## Compensation and the slope of a Poole–Frenkel plot

Consider a uniform model film of Ta$_2$O$_5$ in which oxygen vacancies act as donors and supply the electrons that carry the leakage current. The film is held at 350 K in a field $F_0$ of 10⁶ V/cm. Each vacancy is modelled as a single donor level, neutral when it holds one electron and of charge $+q$ when empty. Deep acceptors compensate some of the donors.

All material parameters are assumed:

- donor depth $E_d$ = 0.8 eV below the conduction band edge
- relative permittivity $\varepsilon_r$ = 5
- effective density of states $N_c$ = 2 × 10¹⁹ cm$^{-3}$ at 350 K, varying as $T^{3/2}$
- donor density $N_D$ = 2 × 10¹⁸ cm$^{-3}$
- acceptor density $N_A$ = 10¹⁷ cm$^{-3}$

**Question.** A Poole–Frenkel plot shows $\ln(J/F)$ against $\sqrt F$. How do its slope, the apparent activation energy and the current at $F_0$ respond to each of these changes, made one at a time?

1. The acceptor density is lowered to 10¹³ cm$^{-3}$.
2. The acceptor density is lowered to 10¹⁵ cm$^{-3}$.
3. The temperature is raised to 400 K.
4. The relative permittivity is raised to 6.
5. The donor density is raised to 4 × 10¹⁸ cm$^{-3}$.

### The result behind the predictions

**Barrier lowering.** An electron at distance $r$ from an empty donor, on the line along which the field pulls it away, has the potential energy

$$U(r)=-\frac{q^2}{4\pi\varepsilon_0\varepsilon_r r}-qFr .$$

Its maximum lies at $r_m=\sqrt{q/(4\pi\varepsilon_0\varepsilon_rF)}$, where the two terms are equal. The barrier is therefore lowered by

$$-U(r_m)=\beta\sqrt F,\qquad \beta=\sqrt{\frac{q^3}{\pi\varepsilon_0\varepsilon_r}} .$$

Here $F$ is the magnitude of the field and $\beta$ is an energy per square root of field. At $F_0$ the lowering is 0.339 eV.

**Steady state.** Let $n$ be the free electron density, and $N_D^+$ and $N_D^0$ the densities of empty and occupied donors. Emission and capture balance when $eN_D^0=c\,nN_D^+$. The free electrons are nondegenerate, and an occupied donor has two spin states. Detailed balance at zero field then fixes $e/c=(N_c/2)\exp(-E_d/kT)$. The field is taken to multiply $e$ by $\exp(\beta\sqrt F/kT)$ and to leave $c$ unchanged, so

$$\frac{nN_D^+}{N_D^0}=N_1,\qquad N_1=\frac{N_c}{2}\exp\!\left(-\frac{E_d-\beta\sqrt F}{kT}\right).$$

All acceptors are taken to be filled and negatively charged. Neutrality gives $N_D^+=n+N_A$. With $M=N_D-N_A>0$, the occupied donors number $N_D^0=M-n$, and

$$n(n+N_A)=N_1(M-n).$$

The positive root is

$$n=\frac{2N_1M}{N_A+N_1+\sqrt{(N_A+N_1)^2+4N_1M}} .$$

**Slope.** Taking the logarithm of the balance and differentiating at fixed $N_A$ and $N_D$ gives

$$\gamma\equiv\frac{d\ln n}{d\ln N_1}=\left[1+\frac{n}{n+N_A}+\frac{n}{M-n}\right]^{-1}.$$

The current is drift, $J=q\mu nF$, with a mobility $\mu$ independent of field and temperature. Hence

$$\frac{d\ln(J/F)}{d\sqrt F}=\gamma\,\frac{\beta}{kT}.$$

There are two limits:

- For $n\ll N_A$ and $n\ll M$, $\gamma\to1$ and the slope is $\beta/(kT)$.
- For $N_A\ll n\ll N_D$, $\gamma\to\tfrac12$ and the slope is $\beta/(2kT)$.

The halving has a direct cause. With many acceptors, the density of empty donors is pinned near $N_A$, so $n$ is proportional to $N_1$. Without acceptors, each free electron leaves one empty donor behind. The balance then contains $n^2$, and $n$ follows $\sqrt{N_1}$.

**Activation energy.** Define $E_a=-\partial\ln(J/F)/\partial(1/kT)$ at constant $F$. Since $N_c\propto T^{3/2}$, and $\varepsilon_r$ and $E_d$ are taken as independent of temperature,

$$E_a=\gamma\left(E_d-\beta\sqrt F+\tfrac32kT\right).$$

The same factor $\gamma$ governs both quantities.

**Control parameter.** For $n\ll M$ the balance becomes $n(n+N_A)=N_1M$. Writing $n=wN_A$ turns it into

$$w(w+1)=\kappa,\qquad \kappa=\frac{N_1(N_D-N_A)}{N_A^2}.$$

Thus $2w+1=\sqrt{1+4\kappa}$, and

$$\gamma=\frac{w+1}{2w+1}=\frac12\left(1+\frac1{\sqrt{1+4\kappa}}\right).$$

Small $\kappa$ means strong compensation, and large $\kappa$ means weak compensation.

### Prediction by reasoning

In the starting film, $N_1$ is 2.33 × 10¹² cm$^{-3}$ at $F_0$ and $\kappa$ is 4.43 × 10⁻⁴. The film is strongly compensated: $\gamma$ is close to 1 and $n\simeq N_1M/N_A$.

**Change 1: very few acceptors.** Now $\kappa$ is 4.66 × 10⁴, so $\gamma$ is close to $\tfrac12$. The slope and the activation energy both fall by about half.

The current rises. In the balance written as $n(n+N_A)/(N_D-N_A-n)=N_1$, the left side increases with $n$ and with $N_A$. At fixed $N_1$, removing acceptors must therefore raise $n$. The new density is close to $\sqrt{N_1N_D}$, so the predicted current ratio is

$$\frac{J'}{J}\simeq\frac{N_A\sqrt{N_1N_D}}{N_1(N_D-N_A)},$$

where $N_A$ is the original acceptor density. Its value is 48.7.

**Change 2: an intermediate acceptor density.** The current again rises, but less than in change 1, because more acceptors remain. At $F_0$, $\kappa$ is 4.66, so neither limit applies. The closed form predicts $\gamma$ = 0.613, and $n=wN_A'$, with the new acceptor density $N_A'$, predicts a current ratio of 38.7.

The plot also bends. A larger field raises $N_1$ and hence $\kappa$, so $\gamma$ falls along the curve. It passes $\tfrac23$ where $\kappa=2$, which is also where $n=N_A'$ in this approximation. Solving $\kappa=2$ for the field gives

$$\beta\sqrt{F_\times}=E_d-kT\ln\frac{N_c(N_D-N_A')}{4N_A'^2}.$$

The predicted crossover field $F_\times$ is 8.55 × 10⁵ V/cm.

**Change 3: higher temperature.** With $\gamma$ near 1, the slope varies as $1/T$ and falls by the factor 0.875. The current rises, since both factors of $N_1$ grow:

$$\frac{J'}{J}\simeq\left(\frac{T'}{T}\right)^{3/2}\exp\!\left[\frac{E_d-\beta\sqrt{F_0}}{k}\left(\frac1T-\frac1{T'}\right)\right].$$

This gives 8.24. At fixed $\gamma$, the activation energy rises by $\tfrac32k(T'-T)$, or 6.46 meV.

**Change 4: higher permittivity.** The donor's attraction is screened more strongly, so the field lowers the barrier less. The slope varies as $\varepsilon_r^{-1/2}$ and falls by the factor 0.913. The barrier left at $F_0$ is higher by $(\beta-\beta')\sqrt{F_0}$, or 29.6 meV. The activation energy rises by about this amount. The current falls by the factor $\exp[-(\beta-\beta')\sqrt{F_0}/kT]$, which is 0.375.

**Change 5: more donors.** The density of empty donors stays pinned near $N_A$, so $\gamma$ stays near 1, and the slope and activation energy hardly move. The density of occupied donors grows, and the current rises by the ratio of the uncompensated donor densities,

$$\frac{J'}{J}\simeq\frac{N_D'-N_A}{N_D-N_A},$$

which is 2.05.

### Prediction by calculation

The calculation uses the full root for $n$ and the full expression for $\gamma$, including the term $n/(M-n)$. To make the slope a pure number, the horizontal axis is taken as $\sqrt{F/F_0}$:

$$S=\frac{d\ln(J/F)}{d\sqrt{F/F_0}}=\gamma\,\frac{\beta\sqrt{F_0}}{kT}.$$

All entries refer to $F=F_0$, and $J'/J$ is the current relative to the starting film.

| Film or change | $\gamma$ | $S$ | $E_a$ (eV) | $J'/J$ |
|---|---:|---:|---:|---:|
| Starting film | 1.00 | 11.2 | 0.506 | 1 |
| 1. Very few acceptors | 0.501 | 5.64 | 0.253 | 48.6 |
| 2. Intermediate acceptors | 0.613 | 6.89 | 0.310 | 38.7 |
| 3. Higher temperature | 0.996 | 9.81 | 0.510 | 8.21 |
| 4. Higher permittivity | 1.00 | 10.3 | 0.535 | 0.375 |
| 5. More donors | 0.999 | 11.2 | 0.505 | 2.05 |

The signs agree with the reasoning in every row, and the current ratios agree with their estimates to within one percent.

In change 2, the bend appears when the local slope is evaluated at two fields. At $F_0/4$, $\gamma$ is 0.984 and $S$ is 11.1. At $F_0$, they are 0.613 and 6.89. One film thus passes from nearly the full slope towards the half slope as its free density overtakes its acceptor density.

The curve for the intermediate acceptor density runs nearly parallel to that of the starting film at low field, then bends and approaches the curve for very few acceptors at high field. Plotted is $\ln(J/F)$, relative to its value in the starting film at $F_0$, against $\sqrt{F/F_0}$ for the three acceptor densities, with the temperature held at 350 K, the donor density at 2 × 10¹⁸ cm$^{-3}$ and the relative permittivity at 5. The vertical line marks the predicted crossover field $F_\times$ of the intermediate film.

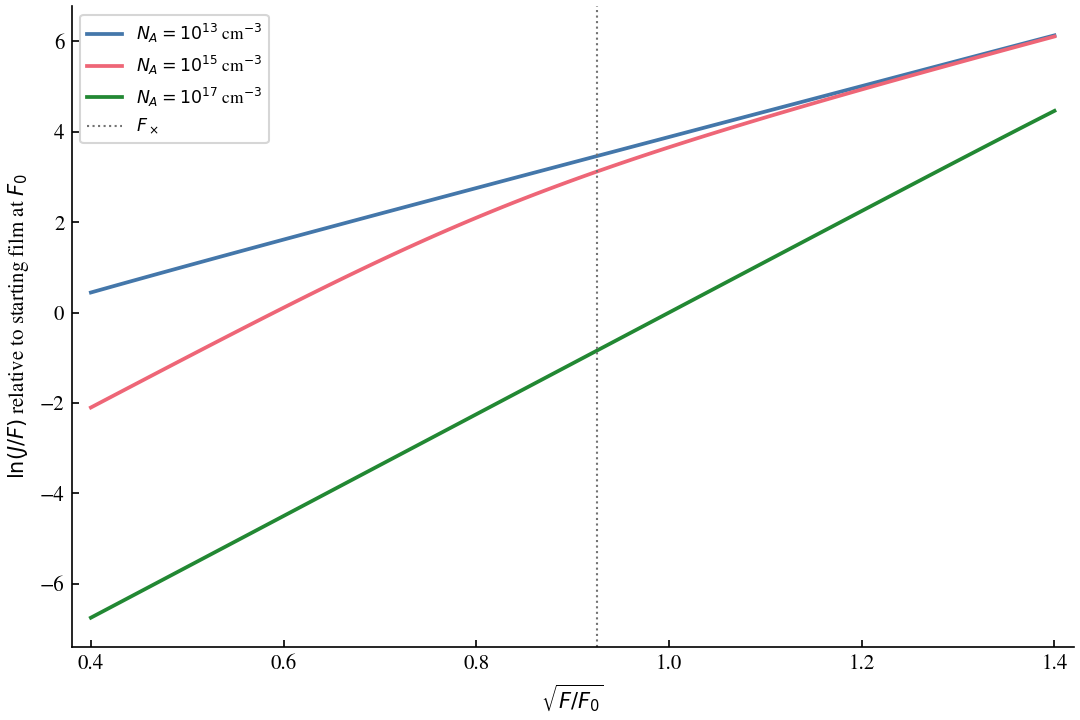

In change 3, the activation energy rises by 4.75 meV, less than the estimate at fixed $\gamma$. Heating raises $\kappa$, and the resulting fall of $\gamma$ takes back part of the increase.

### Separating compensation from permittivity

Changes 1 and 4 both reduce the slope. If the slope is read as $\beta/(kT)$ without regard to compensation, the inferred coefficient is $\gamma\beta$. Since $\varepsilon_r\propto\beta^{-2}$, the inferred permittivity is

$$\varepsilon_{\rm app}=\frac{\varepsilon_r}{\gamma^2}.$$

For the film of change 1 this gives 19.9, although the permittivity in the model is still 5.

The activation energy resolves the ambiguity. Loss of compensation multiplies $S$ and $E_a$ by the same factor, so at fixed field and temperature their ratio

$$\frac{S}{E_a}=\frac{\beta\sqrt{F_0}}{kT\left(E_d-\beta\sqrt{F_0}+\tfrac32kT\right)}$$

does not contain $\gamma$. A higher permittivity lowers this ratio, because it reduces the numerator and enlarges the denominator. In the model film, the ratio is 22.2 eV$^{-1}$ at the start, 22.2 eV$^{-1}$ after change 1 and 19.2 eV$^{-1}$ after change 4.